\section*{One surface site of an ideal tin--bismuth melt}

\textbf{Student:} Molten Sn-58Bi is a mixture of two metals. Why isn't its surface tension just the average of the two pure tensions, weighted by the bulk composition?

\textbf{Lecturer:} Because the surface layer can take a composition of its own. One site is enough to show it. Let a single site of the surface layer exchange atoms with a large bulk liquid. The site holds either one tin atom, component 1, or one bismuth atom, component 2, so the model has two states.

The premises are these. The bulk is an ideal solution at temperature $T$ and zero pressure, with atomic fractions $x_1+x_2=1$ and chemical potentials per atom
\begin{equation}
\mu_i = g_i + kT\ln x_i ,
\label{eq:bulk}
\end{equation}
where $g_i$ is the free energy per atom of pure liquid $i$. Either atom covers the same area $a$. In the surface layer an atom of kind $i$ has free energy $g_i+\gamma_i a$, whatever its neighbours are, and $\gamma_i$ is the tension of pure liquid $i$.

\textbf{Student:} Then the site is an open system, and each state gets a grand-canonical weight.

\textbf{Lecturer:} Yes. With \eqref{eq:bulk} the $g_i$ cancel:
\begin{equation}
w_i = e^{-(g_i+\gamma_i a-\mu_i)/kT} = x_i\,e^{-\gamma_i a/kT},
\qquad \xi = w_1+w_2 .
\label{eq:weights}
\end{equation}

\textbf{Student:} But $\xi$ is a sum of probability weights, and a tension is work per area. What connects them?

\textbf{Lecturer:} At fixed temperature and chemical potentials, the reversible work of making surface is the grand potential of the surface sites minus that of equally many bulk sites. For a bulk site the terms $\gamma_i a$ are absent, so its weights are $x_1$ and $x_2$. They add up to 1, and its grand potential is $-kT\ln 1=0$. The surface site has $-kT\ln\xi$. Hence $\gamma a=-kT\ln\xi$, or
\begin{equation}
e^{-\gamma a/kT} = x_1 e^{-\gamma_1 a/kT} + x_2 e^{-\gamma_2 a/kT}.
\label{eq:closed}
\end{equation}
The probability of finding atom $i$ on the site is the surface fraction
\begin{equation}
x_i^{s} = \frac{w_i}{\xi} = x_i\,e^{(\gamma-\gamma_i)a/kT}.
\label{eq:occ}
\end{equation}

\textbf{Student:} One site is hardly a surface. Doesn't the answer change when there are many?

\textbf{Lecturer:} Take $M$ sites. Their energies are independent by premise, so the grand partition function is $\xi^M$ and the area is $Ma$. Then
\begin{equation}
\gamma = -\frac{kT\ln \xi^{M}}{Ma} = -\frac{kT\ln\xi}{a},
\end{equation}
and $M$ drops out.

\textbf{Student:} The Butler equation is stated with chemical potentials of a surface layer. You have used a partition function. Are they the same claim?

\textbf{Lecturer:} Let's derive the Butler equation separately and compare. Give the layer $N_1$ and $N_2$ atoms, with $x_i^s=N_i/(N_1+N_2)$. Its free energy with ideal mixing is
\begin{equation}
F_s=\sum_{i=1}^{2} N_i\left(g_i+\gamma_i a+kT\ln x_i^s\right),
\qquad
\frac{\partial F_s}{\partial N_i}=g_i+\gamma_i a+kT\ln x_i^s .
\end{equation}
Moving one atom $i$ from the bulk into the layer enlarges the surface by $a$. In equilibrium the reversible work is $\gamma a$ for either kind, so $\gamma a=\partial F_s/\partial N_i-\mu_i$. Per mole, with $A=N_{\mathrm A}a$ and $R=N_{\mathrm A}k$, this reads
\begin{equation}
\gamma A = \gamma_i A + RT\ln\frac{x_i^s}{x_i},
\qquad i=1,2 .
\label{eq:butler}
\end{equation}
Solving for $x_i^s$ gives \eqref{eq:occ}. The condition $x_1^s+x_2^s=1$ then gives
\begin{equation}
e^{-\gamma A/RT}=x_1e^{-\gamma_1A/RT}+x_2e^{-\gamma_2A/RT},
\end{equation}
which is \eqref{eq:closed} in molar units.

\textbf{Student:} Where did you need equal areas?

\textbf{Lecturer:} In that last step. The sum of the two surface fractions contains $e^{\gamma A/RT}$ in both terms, and a common $A$ lets us take it out as a factor.

\textbf{Student:} Then let me see numbers. And the 58 in the alloy's name is a mass percentage, not an atomic one.

\textbf{Lecturer:} So we convert it first. With bismuth mass fraction $w$ and atomic masses $m_1=118.71$ amu and $m_2=208.98$ amu,
\begin{equation}
x_2=\frac{w/m_2}{w/m_2+(1-w)/m_1}=0.440,
\qquad x_1=0.560.
\end{equation}
The temperature is 180 $^\circ$C, or 453.15 K. For the model I assume $\gamma_1=0.55$ N/m and $\gamma_2=0.40$ N/m for the pure liquids at this temperature, and an assumed area $a=0.1$ nm$^2$ per atom. Taking the bismuth term out of \eqref{eq:closed} gives
\begin{equation}
\gamma=\gamma_2-\frac{kT}{a}\ln\left(x_2+x_1e^{-\delta}\right),
\qquad \delta=\frac{(\gamma_1-\gamma_2)a}{kT}=2.40.
\end{equation}
Here $kT/a=0.0626$ N/m and $x_1e^{-\delta}=0.0510$, so the bracket is 0.491. The results are
\begin{equation}
\gamma=0.445\ \mathrm{N/m},
\qquad x_2^s=\frac{x_2}{x_2+x_1e^{-\delta}}=0.896,
\qquad x_1^s=0.104.
\end{equation}

\textbf{Student:} Is that the tension of the real solder?

\textbf{Lecturer:} It is the tension of this model, because $\gamma_1$, $\gamma_2$ and $a$ were assumed.

\textbf{Student:} My average would be $x_1\gamma_1+x_2\gamma_2=0.484$ N/m. Is it an accident of your parameters that yours is lower?

\textbf{Lecturer:} No. The function $e^{-t}$ is strictly convex. For $\gamma_1\neq\gamma_2$ and both fractions positive, the right side of \eqref{eq:closed} therefore exceeds $e^{-(x_1\gamma_1+x_2\gamma_2)a/kT}$. Taking logarithms and multiplying by $-kT/a$, which reverses the inequality, gives
\begin{equation}
\gamma < x_1\gamma_1+x_2\gamma_2 .
\end{equation}

This inequality is plotted against the bulk fraction $x_2$, with the temperature held at 180 $^\circ$C and the assumed values $\gamma_1=0.55$ N/m, $\gamma_2=0.40$ N/m and $a=0.1$ nm$^2$. The model's tension sags below the straight line of your average at every composition between the pure liquids, and the two meet only at the ends. The vertical line marks our alloy, at $x_2=0.440$.

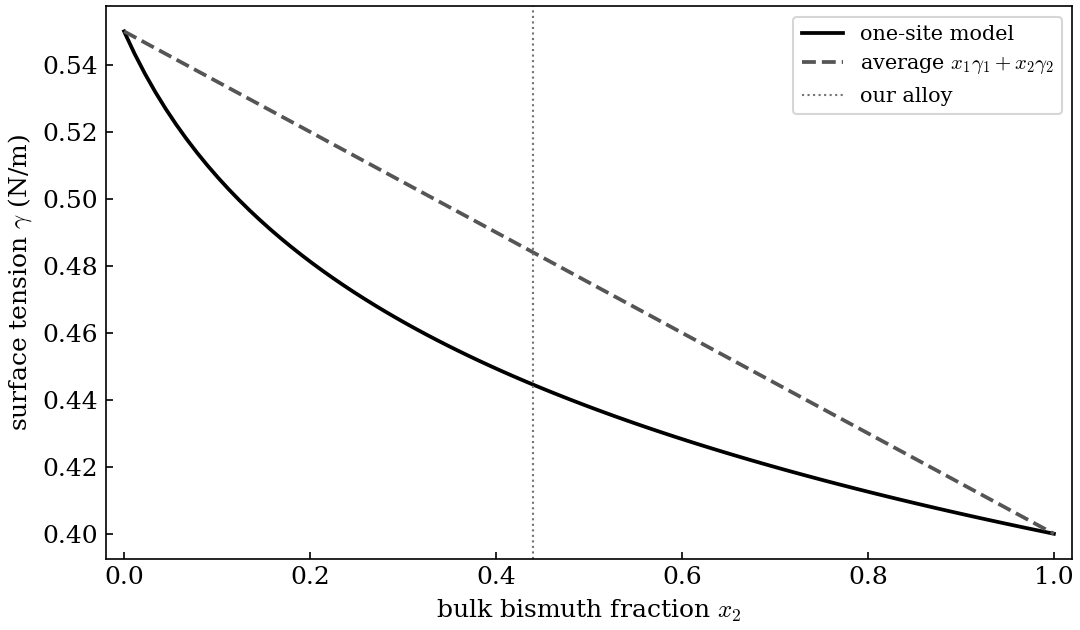

\textbf{Student:} And the enrichment in bismuth, does that follow for any parameters too?

\textbf{Lecturer:} Its direction is set by which tension is lower. Divide the two cases of \eqref{eq:occ}:
\begin{equation}
\frac{x_2^s}{x_1^s}=\frac{x_2}{x_1}\,e^{(\gamma_1-\gamma_2)a/kT}.
\end{equation}
If $\gamma_2<\gamma_1$, the exponential is greater than 1 and component 2 is enriched. Exchange the two tensions and component 1 is enriched instead.

\textbf{Student:} You got the tension and the surface fraction from the same $\xi$. Can thermodynamics test one against the other?

\textbf{Lecturer:} The Gibbs adsorption equation does. At constant temperature, for one site, it says
\begin{equation}
a\,d\gamma=-x_1^s\,d\mu_1-x_2^s\,d\mu_2 .
\end{equation}
From \eqref{eq:bulk}, $d\mu_i=kT\,dx_i/x_i$, and $dx_1=-dx_2$. Therefore
\begin{equation}
\frac{a}{kT}\frac{d\gamma}{dx_2}
=\frac{x_1^s}{x_1}-\frac{x_2^s}{x_2}
=-\frac{x_2^s-x_2}{x_1x_2}.
\label{eq:gibbs}
\end{equation}
Now differentiate the closed form \eqref{eq:closed} directly:
\begin{equation}
\frac{a}{kT}\frac{d\gamma}{dx_2}
=-\frac{e^{-\gamma_2a/kT}-e^{-\gamma_1a/kT}}{\xi}
=-\left(\frac{x_2^s}{x_2}-\frac{x_1^s}{x_1}\right).
\end{equation}
The two agree. In our model the bismuth excess is $x_2^s-x_2=0.457$ atoms per surface site, and by \eqref{eq:gibbs} its positive sign means that adding bismuth lowers the tension.